# Direct flux to the floor: comments on the trench and hole view factors

**The result annotated here.** The area-averaged view factor from floor to opening is

$$T(A)=\sqrt{1+A^2}-A$$

for an infinitely long trench of depth/width $A$, and $T(A)^2$ for a round hole of depth/diameter $A$.

**Notation.** The walls are vertical. The floor lies at $z=0$ and the opening at $z=H>0$; both are flat and have the same outline. The trench has width $W$, so $A=H/W$. The hole has radius $R$, so $A=H/(2R)$. Angles $\theta$ are measured from the normal of the surface in question. The shape of the cavity is held fixed.

## 1. On “the incoming flux is cosine-distributed”

The premise behind this phrase is that the intensity $J$ does not depend on direction. Here $J$ is the number of atoms per unit time, per unit solid angle and per unit area *perpendicular to the flight direction*. It is taken to be the same for all downward directions and at all points of the opening. Atoms fly in straight lines without collisions.

The cosine comes from the receiving plane. An element $dS$ whose normal makes an angle $\theta$ with the flight direction presents the perpendicular area $\cos\theta\,dS$, so it is crossed at the rate

$$d\dot N=J\cos\theta\,dS\,d\Omega .$$

Integration over the downward hemisphere gives the flux through the opening:

$$\Gamma_0=J\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi J .$$

A flat top surface exposed to the same full hemisphere receives the same $\Gamma_0$. This is the flux to which the floor is compared.

“Direct” means that an atom counts if it passes from the opening to the floor without touching a wall. Whatever happens after a wall contact does not enter the result.

## 2. On “the view factor from floor to opening”

Three quantities can be meant by this name, and here they are equal.

Take an element $dS_1$ of the opening and an element $dS_2$ of the floor, a distance $s$ apart. Seen from $dS_1$, the second element fills the solid angle $d\Omega=\cos\theta_2\,dS_2/s^2$. The rate of atoms crossing both is therefore

$$d\dot N=J\,\frac{\cos\theta_1\cos\theta_2}{s^2}\,dS_1\,dS_2 .$$

No shadowing factor is needed. The cavity is a convex cross-section (a strip or a disk) extended along a vertical interval, so it is a convex body. It contains the straight segment between any opening point and any floor point.

The two planes are parallel, hence $\cos\theta_1=\cos\theta_2=H/s$. Dividing the flux at a floor point $P$ by $\Gamma_0=\pi J$ gives the local view factor

$$f(P)=\frac1\pi\int_{\text{opening}}\frac{H^2}{s^4}\,dS_1 ,$$

and its average over the floor area $S$ is

$$F=\frac1S\int_{\text{floor}}f\,dS_2=\frac{1}{\pi S}\iint\frac{H^2}{s^4}\,dS_1\,dS_2 .$$

The double integral is unchanged when floor and opening are exchanged, and the two areas are equal. So $F$ is at once

- the mean direct flux on the floor divided by $\Gamma_0$;
- the fraction of atoms entering the opening that reach the floor directly;
- the fraction of a spatially uniform cosine emission from the floor that would reach the opening directly.

For the trench, $S$ and the outer integral are taken per unit length. This is permitted because $f$ does not vary along the trench.

## 3. On “integrating along the trench”

Let $x$ be the floor coordinate across the trench, $x'$ that of the opening, and $y$ the separation along the trench. With $g^2=H^2+(x-x')^2$ the distance obeys $s^2=g^2+y^2$. The substitution $y=g\tan\alpha$ gives

$$\int_{-\infty}^{\infty}\frac{dy}{(g^2+y^2)^2}=\frac1{g^3}\int_{-\pi/2}^{\pi/2}\cos^2\alpha\,d\alpha=\frac{\pi}{2}\,\frac{1}{g^3}.$$

The factor $\pi$ cancels the one in $f$, and what remains is a one-dimensional integral:

$$f_{\rm t}(x)=\frac12\int_0^W\frac{H^2\,dx'}{\left[H^2+(x'-x)^2\right]^{3/2}} .$$

Its antiderivative follows from

$$\frac{d}{dv}\frac{v}{\sqrt{H^2+v^2}}=\frac{H^2}{(H^2+v^2)^{3/2}} .$$

With $v=x'-x$ running from $-x$ to $W-x$,

$$f_{\rm t}(x)=\frac12\left[\frac{W-x}{\sqrt{H^2+(W-x)^2}}+\frac{x}{\sqrt{H^2+x^2}}\right].$$

## 4. On “averaging gives $T$”

The replacement $x\to W-x$ exchanges the two terms in the bracket, so they have equal integrals over the floor. One of them, taken twice, cancels the factor $\tfrac12$:

$$F_{\rm t}=\frac1W\int_0^W\frac{x\,dx}{\sqrt{H^2+x^2}}=\frac{\sqrt{H^2+W^2}-H}{W}=\sqrt{1+A^2}-A=T .$$

In words, $T$ is the diagonal of the trench cross-section minus its depth, divided by its width. This reading returns in comment 7.

## 5. On “the hole is treated likewise”

For the hole, the two disks can be replaced by two pieces of one sphere.

Place a sphere with its centre on the hole axis at half depth, with radius

$$\rho=\sqrt{R^2+H^2/4}.$$

It passes through the rim of the floor and the rim of the opening. The floor plane cuts off a lower cap and the opening plane cuts off an upper cap. These caps are auxiliary surfaces; flight lines are extended to them as geometrical lines, whether or not there is solid in the way.

*Both pairs of surfaces select the same lines.* A line through the interiors of both disks enters and leaves the sphere at two points. The disks lie inside the sphere, so one of these points is below the floor plane and the other above the opening plane: one on each cap. Conversely, the chord between a point on the lower cap and a point on the upper cap crosses both planes inside the sphere. The part of each plane inside the sphere is the corresponding disk. Lines through the rims have zero weight in the integrals.

*The weight of these lines does not depend on the surface used.* For a set of lines that cross each of two separated surfaces once, the rate of atoms crossing two elements gives, after division by $J$,

$$\int\cos\theta_1\,dS_1\,d\Omega_1=\iint\frac{\cos\theta_1\cos\theta_2}{s^2}\,dS_1\,dS_2=\int\cos\theta_2\,dS_2\,d\Omega_2 .$$

Call this common value $M$. Apply the equality first to floor and opening, then to opening and lower cap, then to lower cap and upper cap. Each pair is separated by at least $H$, so no denominator vanishes. The value $M$ is carried unchanged from the disks to the caps. By the definition of $F$, the hole's view factor is $F_{\rm h}=M/(\pi S)$ with $S=\pi R^2$.

## 6. On “the kernel on a sphere is constant”

Let two points on the sphere subtend an angle $\psi$ at its centre. Their squared distance is

$$s^2=2\rho^2(1-\cos\psi).$$

The chord makes the same angle with both radii, because the centre and the two points form an isosceles triangle. Projecting the chord on one radius gives

$$\cos\theta_1=\cos\theta_2=\frac{\rho(1-\cos\psi)}{s}=\frac{s}{2\rho} .$$

The distance then drops out of the kernel:

$$\frac{\cos\theta_1\cos\theta_2}{s^2}=\frac{1}{4\rho^2}.$$

The double integral over the caps becomes a product of areas. A cap with half-opening angle $\psi_0$ has the area

$$\Sigma=\int_0^{\psi_0}2\pi\rho^2\sin\psi\,d\psi=2\pi\rho^2(1-\cos\psi_0)=2\pi\rho\,h ,$$

where $h=\rho(1-\cos\psi_0)=\rho-H/2$ is its height. The two caps are mirror images, so

$$M=\frac{\Sigma^2}{4\rho^2}=(\pi h)^2 .$$

## 7. On “the square relation”

Division by $\pi S=\pi^2R^2$ yields

$$F_{\rm h}=\left(\frac hR\right)^2=\left(\frac{\sqrt{R^2+H^2/4}-H/2}{R}\right)^2 .$$

Since $H/2=AR$, the bracket equals $\sqrt{1+A^2}-A$, and therefore

$$F_{\rm h}=\left(\sqrt{1+A^2}-A\right)^2=T^2 .$$

The derivation shows where the square originates. Each cap contributes one factor $h$, and the floor area supplies $R^2$. Doubling numerator and denominator gives

$$\frac hR=\frac{\sqrt{(2R)^2+H^2}-H}{2R},$$

which is the diagonal of the axial section minus its depth, divided by its width. That is the expression for $F_{\rm t}$ with $W=2R$.

The relation compares a trench and a hole with the same $A$, and $A$ contains the *diameter* of the hole. If the radius is used by mistake, the argument of $T$ is doubled.

The square relation $F_{\rm h}=T^2$ is shown here by plotting the area-averaged view factors of trench and hole against $A$, from 0 to 5. Both start at 1 for vanishing depth and fall as the cavity deepens. On the logarithmic axis the hole's curve lies twice as far below 1 as the trench's at every $A$, which is the square.

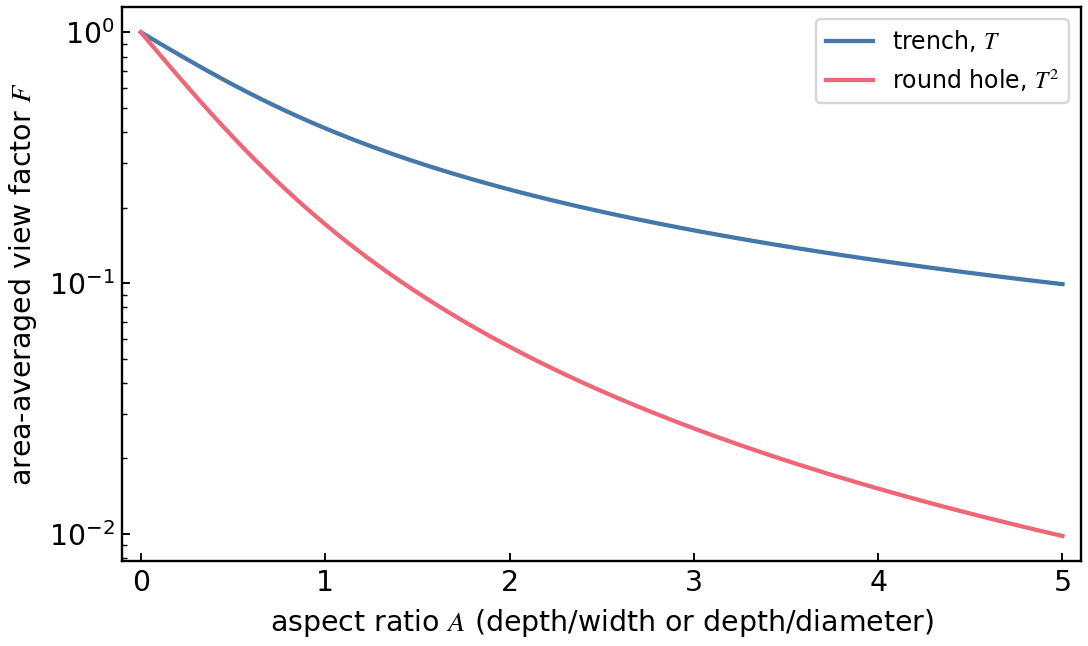

## 8. On “the floor flux of a hole”

The sphere gives the mean but not the profile. The profile follows from the integral for $f(P)$, and averaging it confirms the mean by a separate path.

Let the floor point be at radius $r$ and the opening point at radius $r'$, with azimuth $\varphi$ between them. Then $s^2=p-q\cos\varphi$ with $p=H^2+r^2+r'^2$ and $q=2rr'$. Here $p-q=H^2+(r-r')^2>0$. The substitution $\tau=\tan(\varphi/2)$ gives

$$\int_0^{2\pi}\frac{d\varphi}{p-q\cos\varphi}=4\int_0^\infty\frac{d\tau}{(p-q)+(p+q)\tau^2}=\frac{2\pi}{\sqrt{p^2-q^2}} ,$$

and applying $-\partial/\partial p$ to both ends gives

$$\int_0^{2\pi}\frac{d\varphi}{(p-q\cos\varphi)^2}=\frac{2\pi p}{(p^2-q^2)^{3/2}} .$$

Now put $u=r'^2$, so that $2r'dr'=du$. The radicand can be rearranged as

$$p^2-q^2=(u+H^2+r^2)^2-4r^2u=(u+H^2-r^2)^2+(2rH)^2\equiv Q(u).$$

The local view factor is then

$$f_{\rm h}(r)=\int_0^{R^2}\frac{H^2(u+H^2+r^2)}{Q(u)^{3/2}}\,du=\left[\frac{u-H^2-r^2}{2\sqrt{Q(u)}}\right]_0^{R^2}.$$

To verify the antiderivative, differentiate it. The numerator over the common denominator $2Q^{3/2}$ is

$$Q-(u-H^2-r^2)(u+H^2-r^2)=2(u+H^2+r^2)H^2,$$

as required. At the lower limit $\sqrt{Q(0)}=H^2+r^2$, so the bracket there equals $-\tfrac12$. Hence

$$f_{\rm h}(r)=\frac12\left[1-\frac{r^2+H^2-R^2}{\sqrt{(r^2+H^2-R^2)^2+(2RH)^2}}\right].$$

The radicand has been rewritten by the same rearrangement with the roles of $r$ and $R$ exchanged.

For the average, a ring has area $2\pi r\,dr=\pi\,dt$ with $t=r^2$. The second term is the derivative of a square root, so

$$F_{\rm h}=\frac1{R^2}\int_0^{R^2}f_{\rm h}\,dt=\frac{1}{2R^2}\left[t-\sqrt{(t+H^2-R^2)^2+(2RH)^2}\right]_0^{R^2}.$$

The root equals $H\sqrt{H^2+4R^2}$ at the upper limit and $H^2+R^2$ at the lower one. With $H/2=AR$,

$$F_{\rm h}=\frac{2R^2+H^2-H\sqrt{H^2+4R^2}}{2R^2}=(1+A^2)+A^2-2\sqrt{1+A^2}\,A=T^2 .$$

## 9. On “area-averaged”

This qualifier cannot be dropped: the square relation does not hold point by point. Two positions show it.

On the centre line of the trench ($x=W/2$) and on the axis of the hole ($r=0$),

$$f_{\rm t}=\frac{1/2}{\sqrt{A^2+1/4}},\qquad f_{\rm h}=\frac{1/4}{A^2+1/4}.$$

Here the hole value is the square of the trench value. At the foot of the wall ($x=0$ and $r=R$),

$$f_{\rm t}=\frac{1}{2\sqrt{1+A^2}},\qquad f_{\rm h}=\frac12\left(1-\frac{A}{\sqrt{1+A^2}}\right)=\frac{T}{2\sqrt{1+A^2}} .$$

To compare them, note that $1/T=\sqrt{1+A^2}+A$, so $T+1/T=2\sqrt{1+A^2}$ and $1+T^2=2\sqrt{1+A^2}\,T$. It follows that

$$f_{\rm h}(R)=(1+T^2)\,f_{\rm t}(0)^2 .$$

At the wall the hole value exceeds the square of the trench value by the factor $1+T^2$. A simulated flux at a single floor node must therefore be compared with $f$ at that node, and the floor average with $T$ or $T^2$.

## 10. On “checking a Monte Carlo flux”

As the fraction of entering atoms that reach the floor directly, $F$ is a hit probability. A launch must reproduce the premises of comment 1: a position uniform over the opening, a uniform azimuth, and a direction density $\cos\theta/\pi$ per unit solid angle. The probability of a polar angle below $\theta$ is

$$\int_0^\theta2\cos\theta'\sin\theta'\,d\theta'=\sin^2\theta ,$$

so $\sin\theta=\sqrt{\xi}$ with $\xi$ uniform between 0 and 1.

For $N$ independent launches the number of direct floor hits is binomial, with mean $NF$ and variance $NF(1-F)$. A relative standard error $\delta$ of the estimated $F$ requires

$$N=\frac{1-F}{F\,\delta^2}.$$

At equal $A$ and $\delta$, the ratio of the launches for the hole to those for the trench is

$$\frac{(1-T^2)/T^2}{(1-T)/T}=1+\frac1T .$$

## 11. Illustration: direct Ti flux in a via

Take a round via 200 nm wide and 400 nm deep, with the isotropic, collision-free Ti flux of comment 1. The aspect ratio is $A=H/(2R)=$ 2. The formulas give these fractions of the open-surface flux $\Gamma_0$, with a trench of equal width and depth beside the via:

| Floor position | Round via | Infinite trench |
|---|---|---|
| Centre | 0.0588 | 0.243 |
| Foot of the wall | 0.0528 | 0.224 |
| Area average | 0.0557 | 0.236 |

The averages are $T^2$ and $T$. For an assumed open-surface flux $\Gamma_0$ of 10¹⁶ Ti atoms $\mathrm{cm^{-2}\,s^{-1}}$, the via opening admits

$$\Gamma_0\pi R^2=$$

3.14 × 10⁶ atoms per second, and the floor receives directly

$$T^2\,\Gamma_0\pi R^2=$$

1.75 × 10⁵ atoms per second. A Monte Carlo estimate of this floor fraction with a relative standard error of 1 percent needs 1.69 × 10⁵ launches from the opening.